\section*{Theophilou's subspace variational principle}

\subsection*{Conventions}

Consider $N$ electrons with the Hamiltonian
\begin{equation}
H_v=T+W+V,\qquad V=\int v(\mathbf r)\,\hat n(\mathbf r)\,d\mathbf r .
\end{equation}
The kinetic energy $T$ and the interaction $W$ are fixed, $\hat n$ is the density operator, and the real, spin-independent potential $v$ may be varied. On a lattice the integral is a sum over sites. The state space consists of all antisymmetric $N$-electron states, or of a sector, such as the singlets, that $T$, $W$ and every $V$ map into itself.

We assume that each $H_v$ has a complete orthonormal set of eigenstates $\psi_j$ in this space, with energies $E_1\le E_2\le\dots$ counted with multiplicity, and that all states considered have finite expectation values of $T$, $W$ and each $V$. We write $H$ when $v$ is fixed. The integer $M\ge1$ does not exceed the dimension of the space. The span of $\psi_1,\dots,\psi_M$ is called $S_M$, and the \emph{equiensemble energy} is
\begin{equation}\label{eq:bar}
\bar E_M=\frac{E_1+\dots+E_M}{M}.
\end{equation}
The \emph{gap condition} is $E_M<E_{M+1}$; it counts as satisfied if $M$ equals the dimension of the space. At each prompt marked \emph{Predict}, write down an answer before reading on.

\subsection*{Problem 1. What survives a change of basis?}

(a) Find the energies of $\phi_1=\cos\theta\,\psi_1+\sin\theta\,\psi_2$ and $\phi_2=-\sin\theta\,\psi_1+\cos\theta\,\psi_2$. (b) For orthonormal $\phi_1,\dots,\phi_M$ and an observable $A$, show that the sum of the expectation values is determined by the span $S$ of these states.

\paragraph{Solution.}
(a) The cross terms vanish because $\langle\psi_1|H|\psi_2\rangle=0$, so
\begin{equation}\label{eq:rot}
\begin{aligned}
\langle\phi_1|H|\phi_1\rangle&=E_1+(E_2-E_1)\sin^2\theta,\\
\langle\phi_2|H|\phi_2\rangle&=E_2-(E_2-E_1)\sin^2\theta .
\end{aligned}
\end{equation}
Thus a state orthogonal to an approximate ground state can lie below $E_2$.

\emph{Predict: which combination of the two energies does not depend on $\theta$?}

Their sum is $E_1+E_2$ for every $\theta$.

(b) Any other orthonormal basis of $S$ has the form $\phi'_k=\sum_l\phi_l B_{lk}$ with a unitary matrix $B$. Since $\sum_k B_{lk}^*B_{mk}=\delta_{lm}$,
\begin{equation}
\sum_k\langle\phi'_k|A|\phi'_k\rangle
=\sum_{k,l,m}B_{lk}^*B_{mk}\langle\phi_l|A|\phi_m\rangle
=\sum_l\langle\phi_l|A|\phi_l\rangle .
\end{equation}
We may therefore define the subspace average and the \emph{subspace density} by
\begin{equation}
\langle A\rangle_S=\frac1M\sum_{k=1}^M\langle\phi_k|A|\phi_k\rangle,
\qquad n_S(\mathbf r)=\langle\hat n(\mathbf r)\rangle_S .
\end{equation}
This density integrates to $N$, and $\langle H\rangle_{S_M}=\bar E_M$.

\subsection*{Problem 2. Weights of the eigenstates}

Write the sum of the $M$ trial energies as $\sum_jw_jE_j$ and find the constraints on the weights $w_j$.

\paragraph{Solution.}
Expanding each $\phi_k$ in eigenstates gives
\begin{equation}
\sum_{k=1}^M\langle\phi_k|H|\phi_k\rangle=\sum_jw_jE_j,
\qquad w_j=\sum_{k=1}^M|\langle\psi_j|\phi_k\rangle|^2 .
\end{equation}

\emph{Predict: can the $M$ trial states together put a weight greater than one on the ground state?}

They cannot. Because the $\phi_k$ are orthonormal, $w_j$ is the squared length of the projection of the unit vector $\psi_j$ onto $S$. It equals one when $\psi_j$ lies in $S$, zero when $\psi_j$ is orthogonal to $S$, and lies strictly between these values otherwise. Completeness of the eigenstates gives $\sum_j|\langle\psi_j|\phi_k\rangle|^2=1$ for each $k$. Hence
\begin{equation}\label{eq:w}
0\le w_j\le1,\qquad \sum_jw_j=M .
\end{equation}

\subsection*{Problem 3. The inequality and its case of equality}

Find the lowest possible sum of $M$ trial energies, and all subspaces that attain it.

\paragraph{Solution.}
\emph{Predict: how should a total weight $M$ be distributed over the levels if none may receive more than one?}

The candidate is $w_j=1$ for $j\le M$ and $w_j=0$ beyond. To compare any other distribution with it, write
\begin{equation}
\sum_jw_jE_j-\sum_{j\le M}E_j=\sum_{j\le M}(w_j-1)E_j+\sum_{j>M}w_jE_j .
\end{equation}
By (\ref{eq:w}) the coefficients of the energies on the right add up to zero, so we may replace each $E_j$ there by $E_j-E_M$:
\begin{equation}\label{eq:excess}
\sum_jw_jE_j-\sum_{j\le M}E_j
=\sum_{j\le M}(1-w_j)(E_M-E_j)+\sum_{j>M}w_j(E_j-E_M).
\end{equation}
Every factor on the right is nonnegative. This proves the subspace variational principle,
\begin{equation}\label{eq:principle}
\sum_{k=1}^M\langle\phi_k|H|\phi_k\rangle\ge E_1+\dots+E_M,
\qquad\text{or}\qquad\langle H\rangle_S\ge\bar E_M .
\end{equation}

\emph{Predict: does equality force the trial states to be eigenstates?}

It does not, as (\ref{eq:rot}) shows. Equality requires each term on the right of (\ref{eq:excess}) to vanish. Under the gap condition this forces $w_j=0$ for all $j>M$, so $S$ lies within $S_M$; having the same dimension, it equals $S_M$. Under the gap condition, then, equality holds if and only if the trial states span $S_M$.

If $E_M=E_{M+1}$, the terms vanish when $S$ contains every eigenstate below $E_M$ and is orthogonal to every eigenstate above $E_M$. The remaining directions may be chosen freely within the degenerate level, and the minimising subspace is not unique.

\subsection*{Problem 4. From the density to the potential}

Let $H_v$ and $H_{v'}$ both satisfy the gap condition, and let their lowest subspaces $S_M$ and $S'_M$ have the same density $n$. What follows for $u=v-v'$?

\paragraph{Solution.}
Suppose that $S_M\ne S'_M$, and use each as a trial subspace for the other Hamiltonian. By Problem 3 both inequalities are strict:
\begin{equation}
\begin{aligned}
\bar E_M[v]&<\langle H_v\rangle_{S'_M}=\bar E_M[v']+\int un\,d\mathbf r,\\
\bar E_M[v']&<\langle H_{v'}\rangle_{S_M}=\bar E_M[v]-\int un\,d\mathbf r .
\end{aligned}
\end{equation}

\emph{Predict: what does adding these two lines give?}

The integrals cancel and leave $0<0$. The supposition is false, so $S_M=S'_M$. Both Hamiltonians map this common subspace into itself, and so does their difference
\begin{equation}
Q=H_v-H_{v'}=\sum_{i=1}^Nu(\mathbf r_i).
\end{equation}
Call a subspace \emph{rigid} if no nonconstant $u$ gives an operator $Q$ that maps it into itself. We have proved that, under the gap condition, \emph{the density of a rigid lowest subspace fixes $v$ up to a constant}. The constant stays free because adding it to $v$ changes no eigenstate. It shifts all levels equally, so the density also fixes every excitation energy $E_j-E_1$.

\emph{Predict: what property of the wavefunctions would guarantee rigidity in continuous space?}

A sufficient premise is that every nonzero state in $S_M$ has a position probability density that is nonzero almost everywhere. If the Hermitian operator $Q$ maps the finite-dimensional space $S_M$ into itself, it has an eigenvector $\Psi$ there, with some eigenvalue $\lambda$:
\begin{equation}
\Bigl[\sum_iu(\mathbf r_i)-\lambda\Bigr]\Psi=0 .
\end{equation}
By the premise, the bracket vanishes almost everywhere. Holding the other positions fixed and varying $\mathbf r_1$ shows that $u$ is constant almost everywhere. For a lattice model, Problem 7 decides rigidity directly.

\subsection*{Problem 5. A density functional and the individual levels}

Express $\bar E_M$ as a minimum over densities, and recover $E_M$ from equiensemble energies.

\paragraph{Solution.}
Sort the $M$-dimensional subspaces by their densities and define
\begin{equation}\label{eq:F}
F_M[n]=\inf_{S:\;n_S=n}\langle T+W\rangle_S ,
\end{equation}
which contains no reference to $v$. All subspaces of density $n$ have the same potential energy $\int vn\,d\mathbf r$. By (\ref{eq:principle}), the sum of this energy and $F_M[n]$ is at least $\bar E_M$, and the density of $S_M$ attains that value. Therefore
\begin{equation}\label{eq:min}
\bar E_M=\min_n\Bigl\{F_M[n]+\int vn\,d\mathbf r\Bigr\},
\end{equation}
where $n$ runs over the densities of $M$-dimensional subspaces.

\emph{Predict: which two minimisations isolate the level $E_M$?}

By (\ref{eq:bar}), the sums $M\bar E_M$ and $(M-1)\bar E_{M-1}$ differ by the single term $E_M$. Thus $E_1=\bar E_1$ and, for $M\ge2$ at the same potential,
\begin{equation}\label{eq:level}
E_M=M\bar E_M-(M-1)\bar E_{M-1}.
\end{equation}

\emph{Predict: does this formula turn two upper bounds into an upper bound on $E_M$?}

If the trial averages exceed the true ones by $\eta_M\ge0$ and $\eta_{M-1}\ge0$, the error in $E_M$ is $M\eta_M-(M-1)\eta_{M-1}$, which can have either sign. Taking $\phi_1$ of Problem 1 for $M=1$ and both states for $M=2$ gives $\eta_2=0$ and the error $-(E_2-E_1)\sin^2\theta$. Taking $\psi_1$ for $M=1$ and a nonminimising plane for $M=2$ gives a positive error.

\subsection*{Problem 6. The three singlets of the two-site Hubbard model}

Two electrons occupy two sites with hopping $t>0$, on-site repulsion $U\ge0$ and site potentials $v_1=-\Delta/2$, $v_2=\Delta/2$, a choice that fixes the additive constant:
\begin{equation}
H=-t\sum_\sigma\bigl(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\bigr)
+U\sum_{i=1}^2\hat n_{i\uparrow}\hat n_{i\downarrow}-\Delta D .
\end{equation}
Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, $\hat n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, $\hat n_i=\hat n_{i\uparrow}+\hat n_{i\downarrow}$ and $D=(\hat n_1-\hat n_2)/2$. The three terms are $T$, $W$ and $V$. Find the equation for the singlet energies, check the gap condition, and find the subspace densities.

\paragraph{Solution.}
Each term conserves total spin, so we take the singlets as the state space and let $E_j$ count singlets alone. With the vacuum $|0\rangle$, a basis is
\begin{equation}
\begin{gathered}
|L\rangle=c^\dagger_{1\uparrow}c^\dagger_{1\downarrow}|0\rangle,\qquad
|R\rangle=c^\dagger_{2\uparrow}c^\dagger_{2\downarrow}|0\rangle,\\
|C\rangle=\tfrac1{\sqrt2}\bigl(c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}\bigr)|0\rangle .
\end{gathered}
\end{equation}
Either electron can hop, so $T|L\rangle=T|R\rangle=-\sqrt2\,t\,|C\rangle$. In the order $L,C,R$ we have $D=\mathrm{diag}(1,0,-1)$ and
\begin{equation}\label{eq:H}
H=\begin{pmatrix}U-\Delta&-\sqrt2\,t&0\\-\sqrt2\,t&0&-\sqrt2\,t\\0&-\sqrt2\,t&U+\Delta\end{pmatrix}.
\end{equation}
The energies are the roots of $p(E)=\det(E-H)$, that is, of
\begin{equation}\label{eq:p}
p(E)=E^3-2UE^2+(U^2-\Delta^2-4t^2)E+4t^2U .
\end{equation}

\emph{Predict: can two singlet levels cross as $\Delta$ varies?}

For an eigenvector $(x_L,x_C,x_R)$ of given energy, the first row of the eigenvalue equation fixes $x_C$ from $x_L$, and the second then fixes $x_R$, because $t\ne0$. Each eigenvalue thus has a single eigenvector up to scale. The levels do not cross, and the gap condition holds for every $M$.

The site occupations of a subspace are $1+d$ and $1-d$ with $d=\langle D\rangle_S$, so the number $d$ represents the density. The Hellmann--Feynman theorem for nondegenerate levels gives $\langle\psi_k|D|\psi_k\rangle=-\partial E_k/\partial\Delta$. Differentiating $p(E_k)=0$ with respect to $\Delta$ gives $p'(E_k)\,\partial E_k/\partial\Delta=2\Delta E_k$, where the prime denotes $\partial/\partial E$. The density of $S_M$ is therefore
\begin{equation}\label{eq:d}
d_M=-\frac1M\sum_{k=1}^M\frac{2\Delta E_k}{3E_k^2-4UE_k+U^2-\Delta^2-4t^2}.
\end{equation}

\subsection*{Problem 7. Which ensembles determine the potential?}

Decide for $M=1,2,3$ whether $d_M$ fixes $\Delta$ at given $t$ and $U$.

\paragraph{Solution.}
\emph{Predict: does the largest ensemble determine the potential as the smaller ones do?}

A nonconstant change of potential gives an operator $Q$ equal to a nonzero multiple of $D$ plus a constant. If $S_M$ is not rigid, $D$ therefore maps it into itself. Since $D$ has three distinct eigenvalues, $S_M$ must then be spanned by some of the vectors $|L\rangle$, $|C\rangle$, $|R\rangle$.

But $H$ also maps $S_M$ into itself. By (\ref{eq:H}), if the list of spanning vectors includes $|L\rangle$ or $|R\rangle$, it must include $|C\rangle$; if it includes $|C\rangle$, it must include both others. So a lowest subspace that is not rigid is the whole singlet space. Hence $S_1$ and $S_2$ are rigid, and by Problem 4 each of $d_1$ and $d_2$ fixes $\Delta$.

For $M=3$, subspace averages are traces divided by three:
\begin{equation}\label{eq:three}
d_3=\tfrac13\operatorname{tr}D=0,\qquad
\bar E_3=\tfrac13\operatorname{tr}H=\tfrac23U .
\end{equation}
Every $\Delta$ gives the same $d_3$, so the rigidity premise cannot be dropped from the theorem. Equation (\ref{eq:level}) was derived without that premise and still holds for $M=3$.

As $\Delta/t$ increases at the assumed fixed repulsion $U/t=4$, the plotted densities (\ref{eq:d}) of the two rigid subspaces rise monotonically, $d_1$ towards $1$ and $d_2$ towards $1/2$. Each value of $d_1$ or $d_2$ thus belongs to a single $\Delta$, although $d_2$ changes very little once it is close to its limit. The density $d_3$ of the whole singlet space stays at zero and says nothing about the potential.

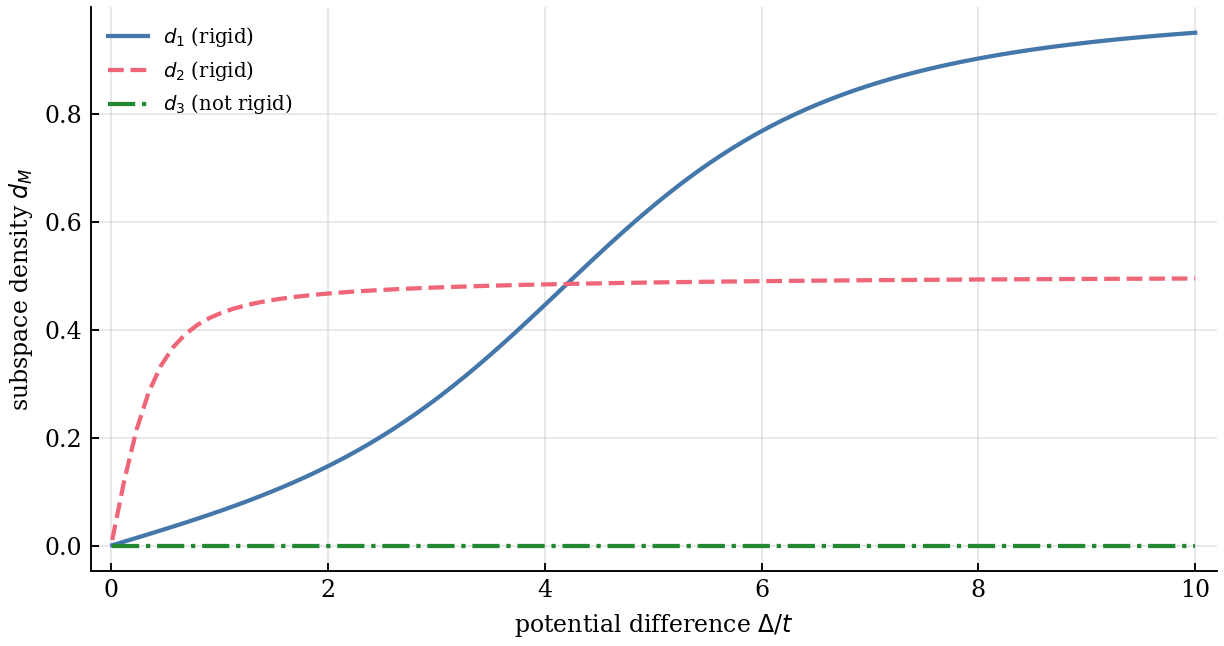

\subsection*{Problem 8. A trial subspace from noninteracting states}

Take the assumed model parameters $U/t=4$ and $\Delta/t=2$, and give all numerical energies in units of $t$. Use the eigenstates for $U=0$ at the same $\Delta$ as trial states, and test (\ref{eq:principle}) and (\ref{eq:level}).

\paragraph{Solution.}
At $U=0$ the roots of (\ref{eq:p}) are $-\Omega,0,\Omega$, with $\Omega=\sqrt{\Delta^2+4t^2}$. Since $W$ is linear in $U$, the Hellmann--Feynman theorem gives the expectation value of $W/U$ in each trial state as
\begin{equation}
\frac{\partial E}{\partial U}\Big|_{U=0}
=-\frac{\partial p/\partial U}{p'}\Big|_{U=0}
=\frac{2E^2-4t^2}{3E^2-\Omega^2}.
\end{equation}
The two lowest trial states thus have the energies
\begin{equation}
\epsilon_1=-\Omega+U\Bigl(1-\frac{2t^2}{\Omega^2}\Bigr),\qquad
\epsilon_2=\frac{4Ut^2}{\Omega^2}.
\end{equation}
Numerically, $\epsilon_1=0.172$ and $\epsilon_2=2.000$. The roots of (\ref{eq:p}) for the interacting model are
\begin{equation}\label{eq:roots}
E_1=-0.962,\qquad E_2=2.622,\qquad E_3=6.340.
\end{equation}

\emph{Predict: does $\epsilon_2<E_2$ contradict the principle?}

It does not, because the principle bounds sums. We have $\epsilon_1>E_1$, and $\epsilon_1+\epsilon_2=2.172$ exceeds $E_1+E_2=1.660$. Inserting the trial averages into (\ref{eq:level}) returns $\epsilon_2$, which is too low by $0.622$: the excess of the one-state sum is larger than that of the two-state sum.

\subsection*{Problem 9. The functionals of the three singlets}

Reduce the search (\ref{eq:F}) for $M=1$ and $M=2$ to a search over one variable, and find $F_3$.

\paragraph{Solution.}
For a unit vector $\chi=(x_L,x_C,x_R)$ put $s=|x_L|^2+|x_R|^2$ and $q=\langle\chi|D|\chi\rangle=|x_L|^2-|x_R|^2$, so that $|q|\le s\le1$. These two numbers fix the moduli: $|x_L|^2=(s+q)/2$, $|x_R|^2=(s-q)/2$ and $|x_C|^2=1-s$. From (\ref{eq:H}),
\begin{equation}
\langle\chi|T+W|\chi\rangle=Us-2\sqrt2\,t\,\mathrm{Re}\bigl[x_C^*(x_L+x_R)\bigr].
\end{equation}
This is smallest when all three components have the same phase, and largest when $x_C$ has the opposite phase to the other two. The extreme values are $g_-$ and $g_+$ respectively, where
\begin{equation}
g_\pm(s,q)=Us\pm2t\sqrt{1-s}\,\bigl(\sqrt{s+q}+\sqrt{s-q}\bigr).
\end{equation}
For $M=1$ the subspace is spanned by $\chi$ and $q=d$, so
\begin{equation}\label{eq:F1}
F_1(d)=\min_{|d|\le s\le1}g_-(s,d),\qquad |d|\le1 .
\end{equation}

\emph{Predict: how can a single vector describe a plane in this space, and should its energy be minimised or maximised?}

A plane $S$ is the orthogonal complement of a unit vector $\chi$, and $2\langle A\rangle_S=\operatorname{tr}A-\langle\chi|A|\chi\rangle$. The energy of the omitted vector must therefore be maximised. With $\operatorname{tr}(T+W)=2U$ and $\operatorname{tr}D=0$ we find $q=-2d$. As $g_+$ is even in $q$,
\begin{equation}\label{eq:F2}
F_2(d)=U-\tfrac12\max_{2|d|\le s\le1}g_+(s,2d),\qquad |d|\le\tfrac12 .
\end{equation}
Each function $\sqrt{(1-s)(s\pm q)}$ describes a semicircular arc and is strictly concave in $s$, so each search has a single optimum. For $M=3$, (\ref{eq:three}) allows the one density $d=0$, with $F_3(0)=2U/3$.

\subsection*{Problem 10. Potential and spectrum from the densities}

For the parameters of Problem 8, compute the densities $d_M$. Then use them, with $t$, $U$ and the functionals, to recover $\Delta$ and all three singlet energies.

\paragraph{Solution.}
Inserting (\ref{eq:roots}) into (\ref{eq:d}) gives $d_1=0.1471$ and $d_2=0.4670$. At these densities the searches (\ref{eq:F1}) and (\ref{eq:F2}) have their optima at $s_1=0.2121$ and $s_2=0.9456$. In both cases $0<Md_M<s_M<1$, so the point $(s_M,d_M)$ is interior to the allowed region.

\emph{Predict: which condition at this point reveals $\Delta$?}

By (\ref{eq:min}) the point minimises $g_-(s,d)-\Delta d$ for $M=1$, and $U-\tfrac12g_+(s,2d)-\Delta d$ for $M=2$. The derivative with respect to $d$ must vanish there, which in both cases gives
\begin{equation}
\Delta=t\sqrt{1-s_M}\left(\frac1{\sqrt{s_M-Md_M}}-\frac1{\sqrt{s_M+Md_M}}\right).
\end{equation}
The right side is determined by $d_M$, $t$ and $U$. With unrounded inputs it yields $\Delta/t=2.000$ from $d_1$ and $\Delta/t=2.000$ from $d_2$: two different densities return the same potential. The equiensemble energies $\bar E_M=F_M(d_M)-\Delta d_M$ follow:
\begin{center}
\begin{tabular}{cccc}
$M$ & $d_M$ & $F_M(d_M)$ & $\bar E_M$\\ \hline
1 & $0.1471$ & $-0.6683$ & $-0.9624$\\
2 & $0.4670$ & $1.7640$ & $0.8299$\\
3 & $0$ & $2.6667$ & $2.6667$
\end{tabular}
\end{center}

\emph{Predict: could the ground-state density have served in the second row too?}

It gives $F_2(d_1)-\Delta d_1=1.302$, which lies above $\bar E_2$. Each equiensemble energy has to be evaluated at its own minimising density. With the tabulated values, (\ref{eq:level}) gives
\begin{equation}
\begin{aligned}
E_1&=\bar E_1=-0.962,\\
E_2&=2\bar E_2-\bar E_1=2.622,\\
E_3&=3\bar E_3-2\bar E_2=6.340,
\end{aligned}
\end{equation}
in agreement with the roots (\ref{eq:roots}). The two singlet excitation energies of the model are $E_2-E_1=3.585\,t$ and $E_3-E_1=7.303\,t$.